# The Wigner–Eisenbud R-matrix from the Bloch operator

## Premises and conventions

A particle of mass $\mu$ (the reduced mass in a two-body collision) moves in a single channel of angular momentum $\ell$ with energy $E=\hbar^2k^2/2\mu$, where $k>0$. The time dependence is $e^{-iEt/\hbar}$, and a prime denotes $d/dr$. The reduced radial function obeys

$$
Hu=Eu,\qquad H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+U(r),\qquad U(r)=V(r)+\frac{\hbar^2\ell(\ell+1)}{2\mu r^2}. \tag{1}
$$

The derivation rests on four premises.

1. The potential $V$ is real, local and independent of $E$. It is piecewise continuous for $r>0$ and no more singular than $1/r$ at the origin.
2. Beyond a channel radius $a$, the potential is either zero or a pure Coulomb potential.
3. Admitted functions are smooth enough for $H$ to act on them and vanish at the origin at least as fast as $r^{\ell+1}$. For $\ell=0$ and bounded $V$ we allow the alternative condition $u'(0)=0$, which describes even states on a line. One of the two conditions is fixed for a given problem. No condition is imposed at $r=a$.
4. The boundary parameter $B$ introduced below is real and independent of $E$.

By premise 3, the product $f^*g'$ of any two admitted functions vanishes at the origin. At each energy the admitted solution of (1) is unique up to a constant factor, and it can be chosen real because the equation is real.

Scalar products and norms refer to the inner region:

$$
\langle f|g\rangle=\int_0^a f^*g\,dr,\qquad \|f\|^2=\langle f|f\rangle .
$$

The function $\delta(r-a)$ carries its full weight inside this region, so that $\int_0^a\delta(r-a)f(r)\,dr=f(a)$. We use the abbreviations

$$
\kappa=\frac{\hbar^2}{2\mu a},\qquad E_a=\frac{\hbar^2}{2\mu a^2},\qquad D[f]=af'(a)-Bf(a).
$$

## The Bloch operator

One integration by parts, in which the term at the origin drops out, gives

$$
\langle f|H|g\rangle=\int_0^a\left[\frac{\hbar^2}{2\mu}f'^*g'+Uf^*g\right]dr-\frac{\hbar^2}{2\mu}f^*(a)g'(a). \tag{2}
$$

The integral is unchanged when $f$ and $g$ are exchanged and the complex conjugate is taken. The surface term lacks this symmetry, and therefore

$$
\langle f|H|g\rangle-\langle g|H|f\rangle^*=-\frac{\hbar^2}{2\mu}\left[f^*(a)g'(a)-f'^*(a)g(a)\right].
$$

Thus $H$ is not Hermitian on functions whose values and slopes at $a$ are unrestricted. To cancel the surface term, define the Bloch operator

$$
\mathcal L_B=\frac{\hbar^2}{2\mu}\,\delta(r-a)\left(\frac{d}{dr}-\frac{B}{r}\right). \tag{3}
$$

Its matrix elements follow from the convention for the delta function:

$$
\langle f|\mathcal L_B|g\rangle=\frac{\hbar^2}{2\mu}f^*(a)\left[g'(a)-\frac{B}{a}g(a)\right]=\kappa f^*(a)\,D[g]. \tag{4}
$$

When (2) and (4) are added, the terms in $g'(a)$ cancel. The sum is the form

$$
Q(f,g)\equiv\langle f|H+\mathcal L_B|g\rangle=\int_0^a\left[\frac{\hbar^2}{2\mu}f'^*g'+Uf^*g\right]dr-\kappa B\,f^*(a)g(a). \tag{5}
$$

Since $U$ and $B$ are real, $Q(f,g)=Q(g,f)^*$. Hence $H+\mathcal L_B$ is Hermitian on $(0,a)$, whatever the values and slopes of the functions at $a$.

## Eigenstates of the inner region

The eigenvalue equation $(H+\mathcal L_B)u_n=E_nu_n$ means that $Q(f,u_n)=E_n\langle f|u_n\rangle$ for every admitted $f$. By (4) this reads

$$
\langle f|(H-E_n)u_n\rangle+\kappa f^*(a)\,D[u_n]=0 .
$$

First take functions $f$ that vanish at $a$. They are otherwise arbitrary, so $(H-E_n)u_n=0$ throughout the interior. The first term is then zero for every $f$, and a choice with $f(a)\neq0$ forces $D[u_n]=0$. The eigenfunctions therefore satisfy

$$
Hu_n=E_nu_n,\qquad a\,u_n'(a)=B\,u_n(a). \tag{6}
$$

The boundary condition at $a$ has come out of the eigenvalue equation, and $B$ is the value of $au_n'/u_n$ there.

Equation (6) with the condition at the origin is a self-adjoint Sturm–Liouville problem. Its eigenvalues are real and simple and form a sequence $E_0<E_1<\dots$ that increases without bound. Its eigenfunctions can be taken real and orthonormal, $\langle u_n|u_m\rangle=\delta_{nm}$, and they are complete on $(0,a)$. None of them vanishes at $a$: if $u_n(a)=0$, then (6) gives $u_n'(a)=0$ as well, and the uniqueness theorem for (1) makes $u_n$ vanish identically.

## The R-matrix

Let $u$ be the real admitted solution of (1) at an energy different from all $E_n$. Then $D[u]\neq0$, since otherwise $u$ would solve (6). Adding $\mathcal L_Bu$ to both sides of $(H-E)u=0$ gives

$$
(H+\mathcal L_B-E)\,u=\mathcal L_B\,u .
$$

The operator on the left is Hermitian, and the source on the right is confined to the surface. The scalar product with any admitted $f$ is

$$
Q(f,u)-E\langle f|u\rangle=\kappa f^*(a)\,D[u]. \tag{7}
$$

Put $f=u_n$ and write $c_n=\langle u_n|u\rangle$. Hermiticity gives $Q(u_n,u)=Q(u,u_n)^*=E_nc_n$, so that

$$
(E_n-E)\,c_n=\kappa\,u_n(a)\,D[u]. \tag{8}
$$

The expansion of $u$ in the inner region is consequently

$$
u(r)=\kappa\,D[u]\sum_{n=0}^\infty\frac{u_n(r)\,u_n(a)}{E_n-E}. \tag{9}
$$

We need this series at the single point $r=a$, and convergence in the mean does not by itself settle the value at a point. The Sturm–Liouville expansion theorem, in its energy-norm form, states that for a function with finite $Q(u,u)$ both the remainder $\rho$ of the series and its derivative $\rho'$ tend to zero in the mean. Integrating $(r\rho^2)'$ from $0$ to $a$ and using the Cauchy–Schwarz inequality, we find

$$
a\,\rho(a)^2=\int_0^a\left(\rho^2+2r\rho\rho'\right)dr\le\|\rho\|^2+2a\,\|\rho\|\,\|\rho'\| .
$$

The right side tends to zero, so (9) converges to $u(a)$ at the boundary. Setting $r=a$ gives the Wigner–Eisenbud relation

$$
\boxed{\,u(a)=R(E)\left[a\,u'(a)-B\,u(a)\right],\qquad R(E)=\frac{\hbar^2}{2\mu a}\sum_{n=0}^\infty\frac{u_n(a)^2}{E_n-E}\,} \tag{10}
$$

For one channel the R-matrix is a single real, dimensionless function of energy. With the reduced widths $\gamma_n^2=\kappa\,u_n(a)^2$, which are positive energies, it is $R=\sum_n\gamma_n^2/(E_n-E)$. The numbers $E_n$ and $\gamma_n^2$ do not depend on $E$, so one eigenvalue problem determines $R$ at all energies.

The series (9) cannot be differentiated term by term at $r=a$. By (6), every partial sum has $D=0$, whereas $D[u]\neq0$. The slope of $u$ at the boundary is obtained from (10) instead:

$$
\Lambda\equiv\frac{a\,u'(a)}{u(a)}=\frac1R+B. \tag{11}
$$

The left side contains no reference to $B$. The functions $R_B$ and $R_{B'}$ belonging to two boundary parameters are therefore related by $1/R_B+B=1/R_{B'}+B'$.

## Dependence on energy

All but finitely many terms of (10) are positive, so the series converges absolutely. On a closed energy interval free of poles, the terms of the differentiated series are bounded by a constant times $\gamma_n^2/|E_n-E|$ taken at one fixed energy of the interval. The differentiated series thus converges uniformly, and

$$
\frac{dR}{dE}=\sum_{n=0}^\infty\frac{\gamma_n^2}{(E_n-E)^2}>0. \tag{12}
$$

Parseval's relation, with the coefficients (8), expresses the same sum through the norm of $u$:

$$
\|u\|^2=\sum_n c_n^2=\kappa\,D[u]^2\sum_n\frac{\gamma_n^2}{(E_n-E)^2},
\qquad\text{so}\qquad
\frac{dR}{dE}=\frac{2\mu a}{\hbar^2}\,\frac{\int_0^a u^2\,dr}{\left[au'(a)-Bu(a)\right]^2}. \tag{13}
$$

The slope of $R$ is proportional to the probability contained in the inner region at a fixed value of $D[u]$.

Because $\gamma_n^2>0$, each $E_n$ is a simple pole. The function $R$ tends to $-\infty$ just above $E_n$ and rises monotonically to $+\infty$ just below $E_{n+1}$. It has one zero between these poles, and by (10) $u(a)=0$ at that energy. The levels of the inner region closed by a hard wall thus interlace with the $E_n$.

## Matching to the outer region

By premise 2, the solutions for $r\ge a$ are combinations of the regular and irregular Coulomb functions $F$ and $G$, which reduce to Riccati–Bessel functions for a neutral particle. They are real, and we normalise them by the Wronskian $GF'-FG'=k$. The outgoing and incoming waves are

$$
O=G+iF,\qquad I=G-iF=O^* .
$$

A real, nonzero solution has the form $CI+C^*O$ with $C\neq0$. After division by $C$ it is

$$
u=I-S\,O\qquad(r\ge a), \tag{14}
$$

which defines $S=e^{2i\delta}$. For a charged particle the phase shift $\delta$ is measured relative to the Coulomb phase. From here on $I$, $O$, $F$ and $G$ are evaluated at $r=a$.

Define the logarithmic derivative of the outgoing wave and separate its real and imaginary parts:

$$
L=\frac{aO'}{O}=\Delta+iP,\qquad \Delta=\frac{a\,(FF'+GG')}{F^2+G^2},\qquad P=\frac{ka}{F^2+G^2}>0. \tag{15}
$$

The expression for $P$ follows from the Wronskian. Since $I=O^*$, we also have $aI'=L^*I$.

Both $u$ and $u'$ are continuous at $a$, and (10) is unaffected by the normalisation of $u$. Inserting (14) into (10) therefore gives

$$
I-SO=R\left[(L^*-B)\,I-S\,(L-B)\,O\right].
$$

Collecting the terms in $S$ on one side leaves $I\,[1-(L^*-B)R]=S\,O\,[1-(L-B)R]$, that is,

$$
\boxed{\,S=\frac{I}{O}\,\frac{1-(L^*-B)R}{1-(L-B)R}\,} \tag{16}
$$

The denominator cannot vanish. Its imaginary part is $-PR$, which is nonzero unless $R=0$, and at $R=0$ the denominator equals 1. For real $R$ and $B$ the numerator is the complex conjugate of the denominator, and $|I/O|=1$. Hence $|S|=1$, which expresses conservation of flux.

Dividing numerator and denominator by $R$ and using (11) gives

$$
S=\frac IO\,\frac{\Lambda-L^*}{\Lambda-L}.
$$

The parameter $B$ has dropped out, although the poles and reduced widths depend on it. At a pole of $R$ we have $\Lambda=B$, and $S$ remains finite. Equation (16) thus holds under premises 1–4 at every $E>0$, as a limit at the energies $E_n$.

To extract the phase shift, write $O=|O|e^{i\phi}$, so that $I/O=e^{-2i\phi}$. The numerator in (16) is $1-(\Delta-B)R+iPR$, and therefore

$$
\delta=-\phi+\arctan\frac{PR}{1-(\Delta-B)R}\pmod\pi . \tag{17}
$$

At a zero of $R$ this reduces to $-\phi$, the phase shift of a hard sphere of radius $a$.

### Neutral s-wave

For $\ell=0$ and no Coulomb potential, $F=\sin kr$, $G=\cos kr$ and $O=e^{ikr}$. Then $\phi=ka$ and $L=ika$, so $\Delta=0$ and $P=ka$. With $B=0$, equations (16) and (17) become

$$
S=e^{-2ika}\,\frac{1+ikaR}{1-ikaR},\qquad \boxed{\,\tan(\delta+ka)=kaR\,} \tag{18}
$$

As a check, let $V=0$ and $u(0)=0$. The solutions of (6) are $u_n=\sqrt{2/a}\,\sin[(n+\tfrac12)\pi r/a]$, with $E_n=(n+\tfrac12)^2\pi^2E_a$ and $\gamma_n^2=2E_a$. The partial-fraction expansion of the tangent gives

$$
R=\sum_{n=0}^\infty\frac{2}{(n+\frac12)^2\pi^2-k^2a^2}=\frac{\tan ka}{ka},
$$

and (18) returns $\delta=0$ modulo $\pi$. If this sum is cut off after $N$ terms, replacing the remainder by an integral shows that it is $2/(\pi^2N)$ to leading order for large $N$ at fixed $ka$.

## Variational form in a finite basis

The function $R$ can also be computed without knowing the $u_n$. Write $Q_E(f,g)=Q(f,g)-E\langle f|g\rangle$, and let $\chi=u/D[u]$ be the real solution normalised to $D[\chi]=1$. Equations (10) and (7) then say that $\chi(a)=R$ and that $Q_E(f,\chi)=\kappa f(a)$ for every real admitted $f$. Consider the functional

$$
J[f]=2f(a)-\frac1\kappa\,Q_E(f,f).
$$

For $f=\chi+\eta$, the symmetry of $Q_E$ gives

$$
Q_E(f,f)=\kappa R+2\kappa\,\eta(a)+Q_E(\eta,\eta).
$$

The terms linear in $\eta$ cancel in $J$, leaving

$$
J[\chi+\eta]=R-\frac1\kappa\,Q_E(\eta,\eta). \tag{19}
$$

The functional is stationary at $\chi$, its stationary value is $R$, and its error is quadratic in the error of the trial function. For $E<E_0$ the Rayleigh–Ritz principle gives $Q_E(\eta,\eta)\ge(E_0-E)\|\eta\|^2\ge0$, so that $J$ is a lower bound on $R$.

Now take $f=\sum_j y_j\varphi_j$ with $N$ real, linearly independent admitted functions $\varphi_j$, which need satisfy no condition at $a$. Define

$$
C_{ij}=Q(\varphi_i,\varphi_j),\qquad M_{ij}=\langle\varphi_i|\varphi_j\rangle,\qquad b_j=\varphi_j(a).
$$

Then $J=2b^{\mathsf T}y-y^{\mathsf T}(C-EM)\,y/\kappa$, which is stationary when $(C-EM)\,y=\kappa b$. Wherever $C-EM$ is invertible, the stationary value is

$$
R_N(E)=\kappa\,b^{\mathsf T}(C-EM)^{-1}b. \tag{20}
$$

The matrix $C$ is symmetric by (5), and $M$ is positive definite. The problem $Cz_n=\tilde E_nMz_n$ therefore has real eigenvalues and a basis of real eigenvectors with $z_n^{\mathsf T}Mz_m=\delta_{nm}$. In terms of these, $(C-EM)^{-1}=\sum_n z_nz_n^{\mathsf T}/(\tilde E_n-E)$, and

$$
R_N(E)=\kappa\sum_{n=0}^{N-1}\frac{(b^{\mathsf T}z_n)^2}{\tilde E_n-E}.
$$

This has the form (10), with $b^{\mathsf T}z_n$ the boundary value of the $n$th approximate eigenfunction. Because $R_N$ is real, (16) gives $|S|=1$ for every size of the basis.

## Illustration: transmission through a nanowire transistor

### The model

We model the channel of a Si nanowire transistor by independent electrons moving coherently along $x$ in one parabolic subband. The potential is taken to be the sum of a transverse confinement and a function $V(x)$, so the transverse motion separates and subbands do not mix. Source and drain are at the same potential, and $E$ is measured from the subband edge in these leads. The gate sets the height $V_0$ of a barrier

$$
V(x)=V_0\left(1-\frac{x^2}{a^2}\right)\quad(|x|\le a),\qquad V(x)=0\quad(|x|>a).
$$

The assumed parameters are an effective mass $\mu=0.2\,m_e$ along the wire, with $m_e$ the electron mass, a half-length $a=5$ nm and a height $V_0=100$ meV. The results below are those of this model. Its energy scale is $E_a=7.62$ meV. We write $s=r/a$, $\varepsilon=E/E_a=k^2a^2$ and $v=V_0/E_a=13.1$.

### Transmission from two R-matrices

Since $V$ is even, the solutions can be chosen even or odd: $\psi_e=u_e(|x|)$ and $\psi_o=\operatorname{sgn}(x)\,u_o(|x|)$. With $r=|x|$, each is a neutral problem with $\ell=0$, with the conditions $u_e'(0)=0$ and $u_o(0)=0$ of premise 3. Choose $B=0$. Each parity has its own R-matrix, $R_e$ or $R_o$, and (18) gives the corresponding $S_e$ or $S_o$.

With both functions normalised as in (14), the combination $\psi=\tfrac12(\psi_e-\psi_o)$ is

$$
\psi=e^{ikx}-\tfrac12(S_e+S_o)\,e^{-ikx}\quad(x<-a),\qquad \psi=\tfrac12(S_o-S_e)\,e^{ikx}\quad(x>a).
$$

It describes a wave of unit amplitude incident from the source, with no wave incident from the drain. Inserting (18) and bringing the two fractions to a common denominator gives the transmission amplitude

$$
t=\frac{S_o-S_e}{2}=\frac{ika\,e^{-2ika}\,(R_o-R_e)}{(1-ikaR_o)(1-ikaR_e)} .
$$

The velocities in the two leads are equal, so the transmission probability is

$$
T=|t|^2=\frac{\varepsilon\,(R_e-R_o)^2}{(1+\varepsilon R_e^2)(1+\varepsilon R_o^2)}. \tag{21}
$$

The reflection and transmission probabilities add up to $\tfrac12(|S_e|^2+|S_o|^2)=1$, also when $R_e$ and $R_o$ come from a finite basis.

### Matrix elements

Take the powers $\varphi_j=s^{p_j}$ with $p_j=2j+\sigma$ and $j=0,\dots,N-1$, where $\sigma=0$ for even and $\sigma=1$ for odd parity. All $b_j$ equal 1. The integrals in (5) are elementary, and with $\kappa=aE_a$ they give $C-EM=\kappa A$, where

$$
A_{ij}=\frac{p_ip_j}{p_i+p_j-1}+\frac{v-\varepsilon}{p_i+p_j+1}-\frac{v}{p_i+p_j+3}. \tag{22}
$$

By (20), $R_N$ is the sum of all elements of $A^{-1}$.

### Closed form for comparison

In the inner region, (1) reads $d^2u/ds^2+(\varepsilon-v+vs^2)\,u=0$. The substitution $u=s^\sigma e^{-\zeta/2}w(\zeta)$ with $\zeta=i\sqrt v\,s^2$ turns it into Kummer's equation,

$$
\zeta\frac{d^2w}{d\zeta^2}+(\beta-\zeta)\frac{dw}{d\zeta}-\alpha w=0,\qquad \beta=\sigma+\frac12,\qquad \alpha=\frac\beta2+\frac{i(\varepsilon-v)}{4\sqrt v}.
$$

The admitted solution is $w={}_1F_1(\alpha;\beta;\zeta)$, whose derivative is $(\alpha/\beta)\,{}_1F_1(\alpha+1;\beta+1;\zeta)$. Equation (11) with $B=0$ then gives

$$
\frac1R=\sigma-i\sqrt v+2i\sqrt v\;\frac{\alpha}{\beta}\,\frac{{}_1F_1(\alpha+1;\beta+1;i\sqrt v)}{{}_1F_1(\alpha;\beta;i\sqrt v)}. \tag{23}
$$

This expression is real, because $u$ solves a real equation with real initial values at $s=0$.

### Results

With $N=5$ functions for each parity, the lowest pole lies at 55.7 meV for even parity and at 61.2 meV for odd parity. At $E=25$ meV, below both poles, the even R-matrix is 0.7572186, 0.7581478 and 0.7625226 for $N=2$, 3 and 5. These values rise towards the value 0.7625233 given by (23).

The table lists the transmission probability (21), computed from the matrices (22) and from the closed form (23).

| $E$ (meV) | $N=2$ | $N=3$ | $N=5$ | Closed form |
|---|---|---|---|---|
| 25 | 7.124 × 10⁻⁴ | 4.033 × 10⁻⁴ | 5.072 × 10⁻⁴ | 5.072 × 10⁻⁴ |
| 75 | 0.02284 | 0.04970 | 0.04990 | 0.04990 |
| 100 | 0.3629 | 0.4122 | 0.4165 | 0.4165 |
| 150 | 0.9335 | 0.9997 | 0.9997 | 0.9997 |

At all four energies, which lie below, at and above the top of the barrier, five functions for each parity reproduce the closed form to better than one part in a thousand.

The plot below shows the transmission probability (21) as a function of energy for $N=2$, 3 and 5 and for the closed form (23), with $V_0=100$ meV, $a=5$ nm and $\mu=0.2\,m_e$. The exact $T$ rises from small tunnelling values to nearly 1 in a smooth step around the top of the barrier, and the curve for $N=5$ cannot be distinguished from it on this scale. Two functions for each parity already give the shape of the step, but they underestimate $T$ well above the barrier.

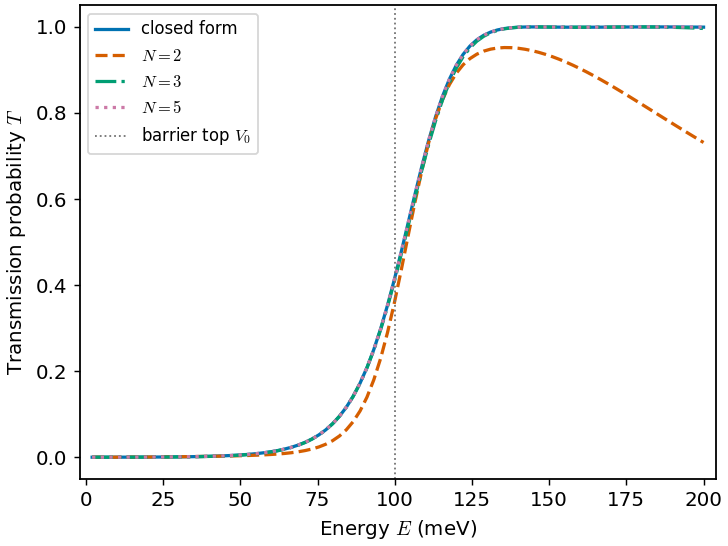

For coherent transport between reflectionless contacts, at zero temperature and in linear response, the Landauer formula gives one spin-degenerate subband the conductance $(2e^2/h)\,T(E_F)$, where $e$ is the elementary charge and $E_F$ the Fermi energy. When $E_F$ coincides with the top of the barrier, the model has $T=0.417$ and a conductance of 3.23 × 10⁻⁵ S.